# Dissolution contrast and sensitivity of a scission resist

## The model and the question

Take a model positive resist film, a chloroacrylate–methylstyrene copolymer developed in amyl acetate. In the model, radiation changes the dissolution rate by cutting polymer chains, and no acid catalyst takes part. Three premises fix the rest.

1. The chains are linear, and each scission turns one chain into two. No crosslinks form, and no polymer mass is lost before development.
2. The absorbed dose $D$ is the energy absorbed per mass of polymer, and it is uniform through the film. The scission yield $G_s$ is the number of moles of scissions per absorbed energy, and it does not depend on dose.
3. The dissolution rate is $R = B\,M_n^{-a}$, where $M_n$ is the number-average molar mass. The constants $B>0$ and $a>0$ do not depend on dose or on $M_n$.

The subscript 0 marks the unexposed film. The contrast is defined as the local logarithmic slope

$$\gamma = \frac{d\ln R}{d\ln D}.$$

The model uses these values:

| Quantity | Value | Status |
|---|---|---|
| exponent $a$ | 3 | assumed |
| scission yield $G_s$ | 2 × 10⁻⁷ mol/J | assumed |
| initial molar mass $M_{n0}$ | 50 kg/mol | assumed |
| reference dose $D_1$ | 80 J/g | given |
| target rate ratio $S = R/R_0$ | 100 | given |

**Question.** What is the contrast at $D_1$, and what dose makes the film dissolve $S$ times as fast as the unexposed film?

### Counting chains

**Predict first:** does a scission change $M_n$ by a fixed amount, or does it change $1/M_n$ by a fixed amount?

A film of polymer mass $m$ starts with $m/M_{n0}$ moles of chains. The dose $D$ adds $G_s D m$ moles of chains, one for each scission. Dividing the mass by the new number of moles gives

$$M_n = \frac{m}{m/M_{n0} + G_s D m}, \qquad \frac{1}{M_n} = \frac{1}{M_{n0}} + G_s D .$$

So it is $1/M_n$ that grows linearly with dose. With the dimensionless dose

$$x = G_s M_{n0} D,$$

which is the mean number of scissions per original chain, this reads $M_n = M_{n0}/(1+x)$.

## An attempt that is wrong

**Warning: this attempt contains an error, and both of its answers are wrong.** Try to find the faulty line as you read.

**Line 1.** At the reference dose, $x_1 = G_s M_{n0} D_1$ is 0.800. The rate ratio there is

$$\frac{R_1}{R_0} = \left(\frac{M_{n0}}{M_{n}}\right)^{a} = (1+x_1)^a,$$

which equals 5.83.

**Line 2.** The rate varies as the power $-a$ of the molar mass, and scission lowers the molar mass in inverse proportion to dose. Hence $\gamma = a$ at all doses, and the contrast at $D_1$ is 3.

**Line 3.** A constant slope $a$ on logarithmic axes means a power law through the reference point:

$$R = R_1\left(\frac{D}{D_1}\right)^{a}.$$

**Line 4.** Setting $R = S R_0$ and solving for the dose gives

$$D_w = D_1\left(\frac{S R_0}{R_1}\right)^{1/a} = D_1\,\frac{S^{1/a}}{1+x_1}.$$

The attempt therefore asks for 206 J/g.

## The symptom

**Predict before reading on:** what does the power law of line 3 give when the dose goes to zero? What should it give?

The power law gives $R \to 0$. The premises give $R_0 = B M_{n0}^{-a}$, which is positive. The attempt thus contradicts the unexposed rate that it used in line 1.

The contradiction also appears at a finite dose. The power law returns $R = R_0$ at

$$D_z = \frac{D_1}{1+x_1},$$

which is 44.4 J/g. At that dose the chains have received 0.444 scissions each on average, so $M_n$ has fallen and the rate must have risen. The rate law gives a ratio $R/R_0$ of 3.01 there, where the attempt claims 1.

A third check puts the answer back into the model. At $D_w$ the rate ratio is

$$\frac{R(D_w)}{R_0} = \left(1+G_s M_{n0} D_w\right)^a,$$

which equals 28.7. The target was 100.

## The faulty line

**Choose a line before you continue.** Line 1 follows from the premises. Lines 3 and 4 follow from line 2. The fault must be in line 2.

Line 2 treats $M_n$ as proportional to $1/D$. The chain count says something else: $1/M_n$ is a constant plus a term proportional to $D$. The constant $1/M_{n0}$ represents the chains that were there before exposure. Dropping it turns the slope with respect to molar mass,

$$\frac{d\ln R}{d\ln M_n} = -a,$$

into a slope with respect to dose without the factor that links the two.

## The mended derivation

### Step 1: the contrast

**Predict:** which factor must multiply $-a$ to give $\gamma$?

The chain rule supplies it:

$$\gamma = \frac{d\ln R}{d\ln M_n}\,\frac{d\ln M_n}{d\ln D}.$$

Since $\ln M_n = \ln M_{n0} - \ln(1+x)$ and $x$ is proportional to $D$,

$$\frac{d\ln M_n}{d\ln D} = x\,\frac{d\ln M_n}{dx} = -\frac{x}{1+x}.$$

The product is

$$\boxed{\gamma = \frac{a\,x}{1+x}}$$

The contrast starts from zero at zero dose, equals $a/2$ at one scission per original chain, and tends to $a$ as $x \to \infty$. The slip replaced the whole curve by this high-dose limit.

At $D_1$ the contrast is 1.33, not 3.

### Step 2: the dose for a given rate ratio

**Predict:** should the slope be used again to reach the target, or is there a shorter way?

The rate law can be inverted directly. From

$$S = \frac{R}{R_0} = (1+x)^a$$

it follows that $x_S = S^{1/a} - 1$, and therefore

$$\boxed{D_S = \frac{S^{1/a}-1}{G_s M_{n0}}}$$

For the model film $x_S$ is 3.64, and the required dose is 364 J/g.

### Step 3: check the slope against the ratio

The two boxed results must agree. Integrating the contrast over $\ln D$ from $D_1$ to $D_S$, with $d\ln D = dx/x$, gives

$$\int_{x_1}^{x_S}\frac{a\,x}{1+x}\,\frac{dx}{x} = a\ln\frac{1+x_S}{1+x_1} = \ln\frac{S R_0}{R_1}.$$

This is the logarithm of the rate increase from the reference dose to the target, as it should be. Dividing it by $\ln(D_S/D_1)$ gives the mean contrast over the interval, 1.88. It lies between the end values 1.33 and 2.35, and below the value 3 that the attempt used throughout.

## The size of the error

**Predict the sign:** does an overstated contrast make the calculated dose too large or too small when the target lies above the reference point?

A steeper assumed slope reaches the target sooner, so the calculated dose is too small. The ratio of the wrong dose to the right one follows from $S^{1/a} = 1+x_S$:

$$\frac{D_w}{D_S} = \frac{x_1(1+x_S)}{(1+x_1)\,x_S} = \frac{\gamma(D_1)}{\gamma(D_S)}.$$

The dose error is thus the ratio of the true contrasts at the two doses.

The attempt's power law crosses the mended curve at $D_1$ = 80 J/g and rises more steeply, so it reaches the target at $D_w$, before the mended curve does at $D_S$. Towards low dose the mended curve levels off near the unexposed rate, while the power law keeps falling. Both curves give $R/R_0$ against dose on logarithmic axes, with $a$ = 3, $G_s$ = 2 × 10⁻⁷ mol/J and $M_{n0}$ = 50 kg/mol held fixed.

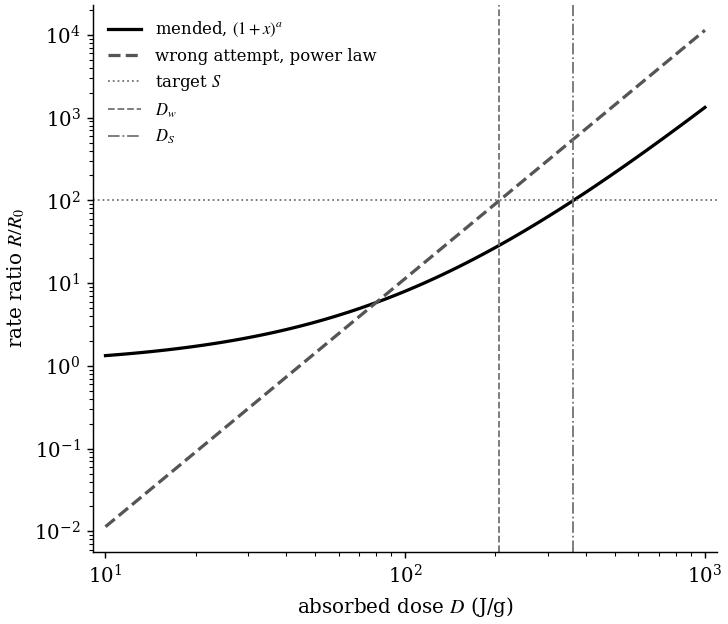

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| contrast at $D_1$ | 3 | 1.33 |
| dose for the target, J/g | 206 | 364 |
| rate ratio reached at that dose | 28.7 | 100 |

The attempt overstates the contrast at $D_1$ by the factor $a/\gamma = 1 + 1/x_1$, which is 2.25. It understates the required dose by 43.4 percent.

The consequence for development follows from the rates. If a film of thickness $h$ dissolves at the constant rate $R$, it clears in the time $h/R$. A film exposed to $D_w$ then needs 3.48 times the clearing time of a film exposed to $D_S$.

## What sets contrast and what sets sensitivity

**Predict:** if $G_s$ is doubled and the target ratio $S$ is kept, does the contrast at the target change?

Insert $1+x = S^{1/a}$ into the contrast:

$$\gamma = a\left(1 - S^{-1/a}\right).$$

Neither $G_s$ nor $M_{n0}$ appears. At a fixed rate ratio, the contrast depends on $a$ alone, while the dose at which that ratio is reached depends on $a$ and is inversely proportional to the product $G_s M_{n0}$. Doubling $G_s$ halves $D_S$ and leaves the contrast at the target unchanged.

The inequality $1-e^{-u} < u$ for $u>0$, with $u = (\ln S)/a$, adds a bound: $\gamma < \ln S$ for every finite $a$ and every $S>1$. For the target ratio of the model the bound is 4.61.

**One more prediction:** doubling $M_{n0}$ also halves $D_S$. Does it halve the dose for a fixed absolute rate $R_*$?

It does not, because $R_0 = B M_{n0}^{-a}$ falls as $M_{n0}$ rises. Solving $R_* = B\,(1/M_{n0} + G_s D)^a$ for the dose gives

$$D_* = \frac{1}{G_s}\left[\left(\frac{R_*}{B}\right)^{1/a} - \frac{1}{M_{n0}}\right],$$

provided $R_*$ is at least $R_0$. This dose increases with $M_{n0}$, since longer chains need more cuts to reach the same final $M_n$.

Let $R_*$ be the rate that the original model film reaches at $D_S$, and double the initial molar mass at fixed $B$. The dose for $R_*$ rises from 364 to 414 J/g. The dose for the fixed ratio $S$ falls to 182 J/g. A statement about sensitivity must therefore say whether the ratio or the absolute rate is held fixed.

## Test yourself

At what dose does the contrast of the model film reach the fraction $f$ = 0.9 of $a$, and what is the rate ratio there? Write down your answer before reading the solution.

**Solution.** The condition $x/(1+x) = f$ gives $x = f/(1-f)$, so

$$D_f = \frac{f}{(1-f)\,G_s M_{n0}}, \qquad \frac{R}{R_0} = (1-f)^{-a}.$$

The dose is 900 J/g and the rate ratio is 1000. This dose is larger than $D_S$, so at its target the model film has not yet reached that fraction of the limiting contrast.